Johnson limit: how much voltage at what cutoff frequency?

A power transistor needs a long drift region to hold voltage and a short one to be fast. The Johnson limit states what this conflict costs. The route below begins with a wrong attempt, finds its fault and repairs it. Cover the text after each "Predict" until you have an answer.

THE MODEL

The device is a model GaN HEMT on silicon carbide. All drift current flows in the GaN channel, so the substrate contributes no parameter. The premises are:

1. Carriers cross a drift length L at the saturated velocity v_s throughout.
2. The field magnitude E(x) nowhere exceeds the breakdown field E_c. V_max is the largest voltage across L that this allows for the device's field profile.
3. The drain voltage is held constant at the signal frequency, and the signal is quasi-static: at each instant the signal current is the same all along L.
4. The gate carries a signal charge equal and opposite to that of the carriers in L.

Convention: f_T is the frequency, in cycles per second, at which the quasi-static current gain |i_d/i_g| falls to one. Here i_d is the drain signal current and i_g the gate signal current.

The assumed parameters are E_c = 3 × 10⁶ V/cm and v_s = 1.5 × 10⁷ cm/s. The exercise asks for 50 V across the drift length together with f_T = 200 GHz. Can the model device deliver both?

WRONG ATTEMPT (this reaches a wrong answer)

Line A. The field is at most E_c over the length L, so V_max ≤ E_c L.

Line B. A carrier needs the transit time τ = L/v_s.

Line C. The cutoff frequency is the inverse of the transit time: f_T = 1/τ = v_s/L.

Line D. Multiply: V_max f_T ≤ E_c v_s.

With the assumed parameters, line D gives a ceiling of 4.50 × 10¹³ V/s. At 50 V it would permit f_T up to 900 GHz, and the request would look feasible.

Predict: the units of line D are right, and L has cancelled. Which test could still expose a mistake?

THE SYMPTOM

Units cannot reveal a missing pure number. The definition of f_T can: at the claimed frequency, the current gain must equal one. So work out the gain.

Let the drain signal current be i_d = i₀ cos(2πft). Carriers moving at v_s carry this current with a signal charge per length i_d/v_s. Summed over the drift length, the charge is

q = i_d L/v_s = τ i_d.

Predict: the gate must supply a charge of this magnitude. What is the amplitude of its current?

The gate current is the rate of change of the gate charge. Differentiating the cosine brings down a factor 2πf, so the amplitude of i_g is 2πfτ i₀. The gain is therefore

|i_d/i_g| = 1/(2πfτ), taken as the ratio of amplitudes.

Now insert the claim f = 1/τ from line C. The gain comes out as 1/(2π) = 0.159, not one. At the claimed cutoff frequency, the gate draws more signal current than the drain delivers. The claimed frequency lies above f_T.

THE FAULTY LINE

Predict: which of the lines A to D has to go?

Line A is a bound on the integral of the field, and line B is distance over speed. Both stand. Line C is at fault. Unit gain requires 2πfτ = 1, which means that 1/τ is the angular frequency ω_T = 2πf_T, in radians per second. Line C took this angular frequency for a frequency in cycles per second and so dropped the factor 2π. Line D inherited the error.

THE MENDED DERIVATION

Step 1, voltage. The voltage is the integral of the field over the drift length. Since E(x) ≤ E_c at every point,

V_max = ∫₀ᴸ E(x) dx ≤ E_c L,

with E(x) taken at the onset of breakdown. Equality holds for a uniform field E_c.

Step 2, frequency. Setting the gain 1/(2πfτ) equal to one gives

f_T = 1/(2πτ) = v_s/(2πL).

Predict: double L. What happens to the voltage bound, to f_T and to their product?

The voltage bound doubles, f_T halves, and the product of the two stays put.

Step 3, product. Multiplying steps 1 and 2,

V_max f_T ≤ E_c L · v_s/(2πL) = E_c v_s/(2π).

This is the Johnson limit under the four premises. The length has cancelled, so changing L trades voltage against frequency without raising the ceiling.

Predict: suppose the field at breakdown rises linearly from E_c/2 at one end of the drift length to E_c at the other, with carriers still at v_s throughout. What fraction of the limit does the device reach?

The mean field is 3E_c/4, so V_max = 3E_c L/4. Since f_T is unchanged, the product reaches 3/4 of the limit. A nonuniform field spends drift length, and hence transit time, on points that hold less than the permitted field.

THE SIZE OF THE ERROR

For the model GaN HEMT the two ceilings compare as follows.

Product V_max f_T:
wrong 4.50 × 10¹³ V/s; mended 7.16 × 10¹² V/s.

Highest f_T at 50 V:
wrong 900 GHz; mended 143 GHz.

Highest voltage at f_T = 200 GHz:
wrong 225 V; mended 35.8 V.

Each wrong entry is too large by the factor 2π = 6.28. The mistake also reverses the verdict: the requested 200 GHz at 50 V lies below the wrong ceiling but above the mended one.

The highest voltage across the drift length is plotted against the cutoff frequency f_T on logarithmic axes, with E_c = 3 × 10⁶ V/cm and v_s = 1.5 × 10⁷ cm/s held fixed. Both ceilings fall as 1/f_T, a constant factor 2π apart, and the request lies in the gap between them.

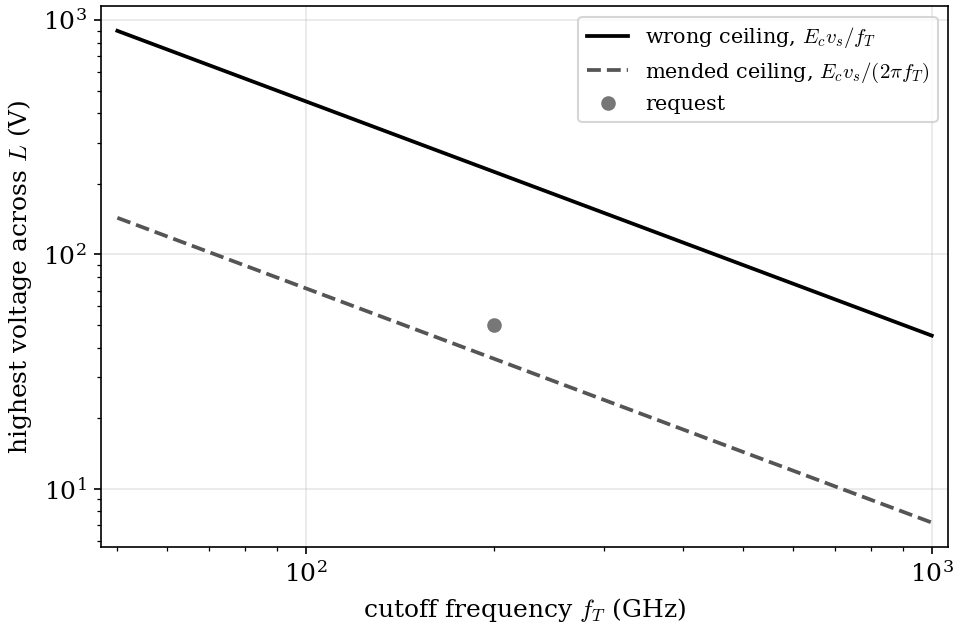

Predict: could a better choice of L rescue the request?

Look at the two demands separately. Holding 50 V needs

L ≥ V/E_c = 167 nm.

Reaching 200 GHz needs

L ≤ v_s/(2πf_T) = 119 nm.

The smallest length that holds the voltage exceeds the largest length that gives the speed. No L satisfies both, so the model device cannot meet the request.

Someone trusting line C would instead have allowed a drift length of v_s/f_T = 750 nm. In the model, a device of that length has a cutoff frequency of 31.8 GHz, lower than the requested value by the same factor 2π.

CHECK YOURSELF

Keep the assumed E_c and v_s, and ask for f_T = 100 GHz. What is the highest voltage across the drift length, and which length attains it?

Answer: L = v_s/(2πf_T) = 239 nm. With a uniform field E_c, this length holds V_max = E_c L = 71.6 V. Multiplying that voltage by the frequency returns 7.16 × 10¹² V/s, the mended ceiling.